# Germanium supply to an oxide skin in a stirred solder pot

## The attempt (wrong)

**Lecturer:** The attempt on your sheet reaches a wrong answer. State the problem and go through it line by line, so that we can find where it fails.

**Student:** A pot of liquid Sn–Cu solder at 260 °C is stirred. Its germanium mole fraction $N_0$ is 5.0 ppm, kept at that level by topping up; ppm means parts per million by moles throughout. At $t=0$ the melt is uniform and carries a flat, intact skin of thickness $X_0$ = 20 nm. The skin is an oxide of germanium alone, and tin and copper count as an inert solvent. As long as the germanium fraction under the skin is positive, I take the thickness $X$ to follow the parabolic law

$$X^2=X_0^2+2k_pt=2k_p(t+t_0),\qquad t_0=\frac{X_0^2}{2k_p}. \tag{1}$$

The question is whether the melt can deliver the germanium that this growth takes.

**Lecturer:** What are your parameters and your other premises?

**Student:** The parameters are assumed values for a model melt, so all numerical results belong to the model. I assume $k_p$ = 1 nm²/s, a germanium diffusivity $D$ = 5.0 × 10⁻⁹ m²/s, a molar volume of the melt $V_m$ = 17 cm³/mol, and an oxide volume per mole of germanium $V_{ox}$ = 25 cm³/mol. Then $t_0$ is 200 s. The solution is dilute, the parameters are constant, the flow does not tear the skin, and the metal surface recedes slowly enough for the interface to be treated as fixed.

The skin takes up $(1/V_{ox})\,dX/dt$ moles of germanium per unit area and time. Multiplying by $V_m$ gives a demand with the dimension of a velocity:

$$q(t)=\frac{V_m}{V_{ox}}\frac{dX}{dt}=\frac{q_0}{\sqrt{1+t/t_0}},\qquad q_0=\frac{V_m}{V_{ox}}\frac{k_p}{X_0}. \tag{2}$$

Let $z$ be the depth below the interface, $N(z,t)$ the local germanium fraction and $u=N_0-N$ the depletion. Fick's laws give

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial z^2},\qquad -D\left.\frac{\partial u}{\partial z}\right|_{z=0}=q(t),\qquad u(z,0)=0. \tag{3}$$

The pot is deep, so I solve (3) on a half-space:

$$0<z<\infty,\qquad u\to0\ \text{ as }\ z\to\infty. \tag{4}$$

A withdrawal $q(s)\,ds$ made at time $s$ spreads into the melt as half a Gaussian. Adding up the withdrawals,

$$u(z,t)=\int_0^t\frac{q(s)}{\sqrt{\pi D(t-s)}}\exp\left[-\frac{z^2}{4D(t-s)}\right]ds. \tag{5}$$

At $z=0$ I need $\int_0^t[(s+t_0)(t-s)]^{-1/2}ds=2\arctan\sqrt{t/t_0}$. The surface depletion $u_s(t)=u(0,t)$ is therefore

$$u_s(t)=\frac{2}{\pi}N_{\min}\arctan\sqrt{\frac{t}{t_0}},\qquad N_{\min}=\frac{V_m}{V_{ox}}\sqrt{\frac{\pi k_p}{2D}}. \tag{6}$$

It rises towards $N_{\min}$, and for a bare start, $t_0=0$, it equals $N_{\min}$ at every $t>0$. The surface fraction $N_0-u_s$ cannot be negative, so a melt with $N_0<N_{\min}$ cannot keep up the growth. That is Wagner's supply criterion.

Here $N_{\min}$ is 12.1 ppm, more than the pot holds. Setting $u_s=N_0$ gives the time at which the surface runs dry:

$$t_*=t_0\tan^2\frac{\pi N_0}{2N_{\min}}. \tag{7}$$

**Wrong answer:** the skin starves after 116 s, and lasting growth needs 2.41 times as much germanium as the pot contains.

## The symptom

**Lecturer:** Which symbol in (6) changes when I switch the stirrer off?

**Student:** None. But why should one? $D$ is a molecular property of the liquid, and the flow does not alter it.

**Lecturer:** The flow alters the distance over which diffusion has to work. Let us describe the stirring by a stagnant layer of thickness $\delta$ under the skin, with a perfectly mixed core of fraction $N_0$ below it. I assume $\delta$ = 0.1 mm. Now evaluate your own profile at the moment of starvation. How far down does it reach?

**Student:** The diffusion length $\sqrt{Dt_*}$ is 0.763 mm, which is 7.6 times $\delta$. At the depth $\delta$, the integral (5) gives a germanium fraction of 0.52 ppm.

**Lecturer:** That depth is the top of the mixed core, where the fraction is 5.0 ppm. Your solution needs a depleted zone standing undisturbed inside liquid that is being mixed. That is the symptom.

You can see it in the fluxes too. A steady drop from $N_0$ to zero across the layer carries $DN_0/\delta$, in the units of $q$. This is 7.35 times $q_0$, and by (2) $q_0$ is the largest demand the skin ever makes. You have declared the surface starved under a gradient that would oversupply it.

## The faulty line

**Student:** I would blame (1). Wagner's criterion is written for $X^2=2k_pt$, and I started with a skin already there.

**Lecturer:** Your result (6) includes that skin and still tends to $N_{\min}$. In a deep quiescent melt the initial skin postpones starvation and leaves the threshold for lasting growth unchanged. Equations (1) to (3) stand, and (5) to (7) follow correctly from (4).

The faulty line is (4). It lets diffusion be the sole means of transport at every depth, which requires the melt to be quiescent as well as deep. In a quiescent melt the depleted zone widens as $\sqrt{Dt}$, so the supply from a fixed concentration drop falls as $t^{-1/2}$. At late times the demand falls as $t^{-1/2}$ too, and time cancels out of the criterion. In the stirred pot the zone stops widening at $\delta$, while the demand goes on falling.

## The mended derivation

**Student:** Then I keep (3) and replace (4) by

$$0<z<\delta,\qquad u(\delta,t)=0. \tag{8}$$

But your flux comparison used a steady state, and the demand is not steady. I want the transient.

**Lecturer:** Begin with a constant demand $q$ switched on at $t=0$. The steady profile is $u=q(\delta-z)/D$. The difference from it has zero slope at $z=0$ and vanishes at $z=\delta$, so it is a sum of modes $\cos[(2n+1)\pi z/2\delta]$, each decaying at its own rate $\lambda_n$. The cosine series of the steady profile is

$$\delta-z=\delta\sum_{n=0}^\infty w_n\cos\frac{(2n+1)\pi z}{2\delta},\qquad w_n=\frac{8}{(2n+1)^2\pi^2},$$

and the weights $w_n$ add up to 1. The modes must cancel this profile at $t=0$. The surface depletion is then $(q\delta/D)\,S(t)$, with

$$S(t)=1-\sum_{n=0}^\infty w_ne^{-\lambda_nt},\qquad \lambda_n=\frac{(2n+1)^2\pi^2D}{4\delta^2}. \tag{9}$$

The function $S$ rises from 0 towards 1. Because $\lambda_0$ is the smallest rate, $S(t)\ge1-e^{-\lambda_0t}$.

**Student:** The problem is linear, so for the falling demand I superpose, writing $S'$ for $dS/dt$:

$$u_s(t)=\frac{\delta}{D}\int_0^tq(s)\,S'(t-s)\,ds. \tag{10}$$

The threshold is the peak value of $u_s$, which I call $N_c$: the surface fraction stays positive if $N_0>N_c$. Do I have to do the integral to find it?

**Lecturer:** You can bracket it. The kernel $S'$ is positive, and within the integral $q(t)\le q(s)\le q_0$. Replace $q(s)$ by each of these in turn:

$$\frac{\delta}{D}\,q(t)\,S(t)\le u_s(t)\le\frac{\delta}{D}\,q_0\,S(t).$$

The right side stays below

$$N_{\mathrm{stir}}=\frac{q_0\delta}{D}=\frac{V_m}{V_{ox}}\frac{k_p\,\delta}{D\,X_0}, \tag{11}$$

and the peak is at least as high as the left side at any time we choose. Hence, for every $t>0$,

$$N_{\mathrm{stir}}\,\frac{1-e^{-\lambda_0t}}{\sqrt{1+t/t_0}}\le N_c<N_{\mathrm{stir}}. \tag{12}$$

So $N_0\ge N_{\mathrm{stir}}$ is sufficient to feed the skin. If $\delta^2/D\ll t_0$, we can choose $t$ long compared with the first time and short compared with the second. The factor on the left then approaches 1, and $N_{\mathrm{stir}}$ becomes the threshold itself. It contains the stirring through $\delta$, and it is proportional to $k_p/D$, where (6) has the square root of that ratio.

## The size of the error

**Student:** In our pot $\delta^2/D$ is 2.0 s, against 200 s for $t_0$. Choosing $t$ = 5 s makes the factor in (12) equal to 0.986. The threshold lies between 0.670 and 0.680 ppm.

**Lecturer:** Now divide your threshold by the mended one, using $X_0^2=2k_pt_0$:

$$\frac{N_{\min}}{N_{\mathrm{stir}}}=\frac{\sqrt{\pi Dt_0}}{\delta}. \tag{13}$$

The error is a ratio of two lengths: a diffusion length belonging to the time scale of the skin, here 1.77 mm, and the layer that the stirring leaves. With the bracket (12), your threshold is too high by a factor between 17.7 and 18.0. The verdict is reversed as well.

| Quantity | Quiescent result, wrong for this pot | Stirred model |
|---|---|---|
| Threshold fraction | 12.1 ppm | 0.670 to 0.680 ppm |
| $N_0$ divided by the threshold | 0.415 | at least 7.35 |
| Surface fraction | zero after 116 s | stays above 4.32 ppm |
| Verdict | skin starves | skin is fed |

## Two objections

**Student:** I still distrust (11). It diverges as $X_0\to0$. Are you telling me that stirring makes a thin skin harder to feed?

**Lecturer:** No. For a thin skin the condition $\delta^2/D\ll t_0$ is lost, and (11) remains an upper bound without being the threshold. To see what takes over, write the kernel of (10) by the method of images. Reflection at $z=0$ keeps the sign of a source and reflection at $z=\delta$ reverses it. The images sit at $z=\pm2m\delta$ with signs $(-1)^m$, so

$$\frac{\delta}{D}S'(t)=\frac{1}{\sqrt{\pi Dt}}\left[1+2\sum_{m=1}^\infty(-1)^me^{-m^2\delta^2/Dt}\right]. \tag{14}$$

The prefactor is your half-space kernel at $z=0$. The sum alternates, starts with a negative term and has terms of decreasing size, so the bracket is less than 1. With the core held at $N_0$, the stirred surface is therefore less depleted than the quiescent one at every $t>0$. Wagner's condition $N_0>N_{\min}$ remains sufficient. Your mistake was to treat it as necessary for this skin.

The difference between the two kernels shows in the surface depletion, plotted here from (6) and (10) for our pot with $X_0$ = 20 nm and $\delta$ = 0.1 mm. The curves run together until $t$ approaches $\delta^2/D$ = 2.0 s, after which the stirred one peaks just below $N_{\mathrm{stir}}$ = 0.680 ppm and falls with the demand. The quiescent one keeps rising, reaches $N_0$ at $t_*$ = 116 s, where that surface runs dry, and continues only formally towards $N_{\min}$.

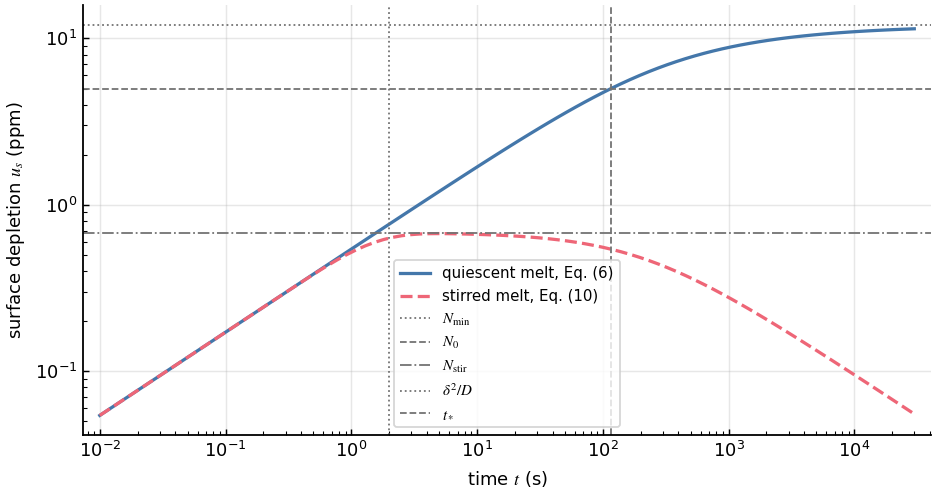

**Student:** Then let me skim the pot and start from a bare surface on a uniform melt, with $X^2=2k_pt$.

**Lecturer:** The demand is now $q=(V_m/V_{ox})\sqrt{k_p/2t}$. Insert it and (14) into (10), and use

$$\int_0^t\frac{e^{-a^2/(t-s)}}{\sqrt{s(t-s)}}\,ds=\pi\,\mathrm{erfc}\frac{a}{\sqrt t}$$

with $a=m\delta/\sqrt D$ for each term. The result is

$$u_s(t)=N_{\min}\left[1+2\sum_{m=1}^\infty(-1)^m\,\mathrm{erfc}\frac{m\delta}{\sqrt{Dt}}\right]. \tag{15}$$

As $t\to0$ the bracket tends to 1, because the depleted zone has not yet reached the core. For parabolic growth from zero thickness the threshold is thus $N_{\min}$, with or without stirring. Our model pot can feed the skin it has, but it cannot supply the first moments of such growth on a skimmed surface.

**Student:** My second objection is the topping up. Without it, the skin drains the core, and (8) no longer holds.

**Lecturer:** Then add a mass balance. Go back to the intact skin, let $H$ be the volume of the core per unit area of skin, and let $u_c$ be the depletion of the core. The germanium missing from the melt is the germanium gained by the oxide:

$$Hu_c+\int_0^\delta u\,dz=\frac{V_m}{V_{ox}}(X-X_0).$$

The depletion is nowhere negative, so $u_c\le(V_m/V_{ox})(X-X_0)/H$. By linearity and the maximum principle for the diffusion equation, a depletion at $z=\delta$ adds no more than its own largest value to $u_s$. For a run of length $t_r$ without topping up, it is therefore sufficient to start with

$$N_0>\frac{V_m}{V_{ox}}\left[\frac{k_p\,\delta}{D\,X_0}+\frac{X(t_r)-X_0}{H}\right]. \tag{16}$$

Try an assumed $H$ of 20 cm and a run of 30000 s.

**Student:** The skin grows to 246 nm, and the core loses at most 0.768 ppm. The right side of (16) is 1.45 ppm, below the 5.0 ppm we start with. The stirred pot feeds its intact skin for the whole run, where the quiescent formula had it starving after 116 s.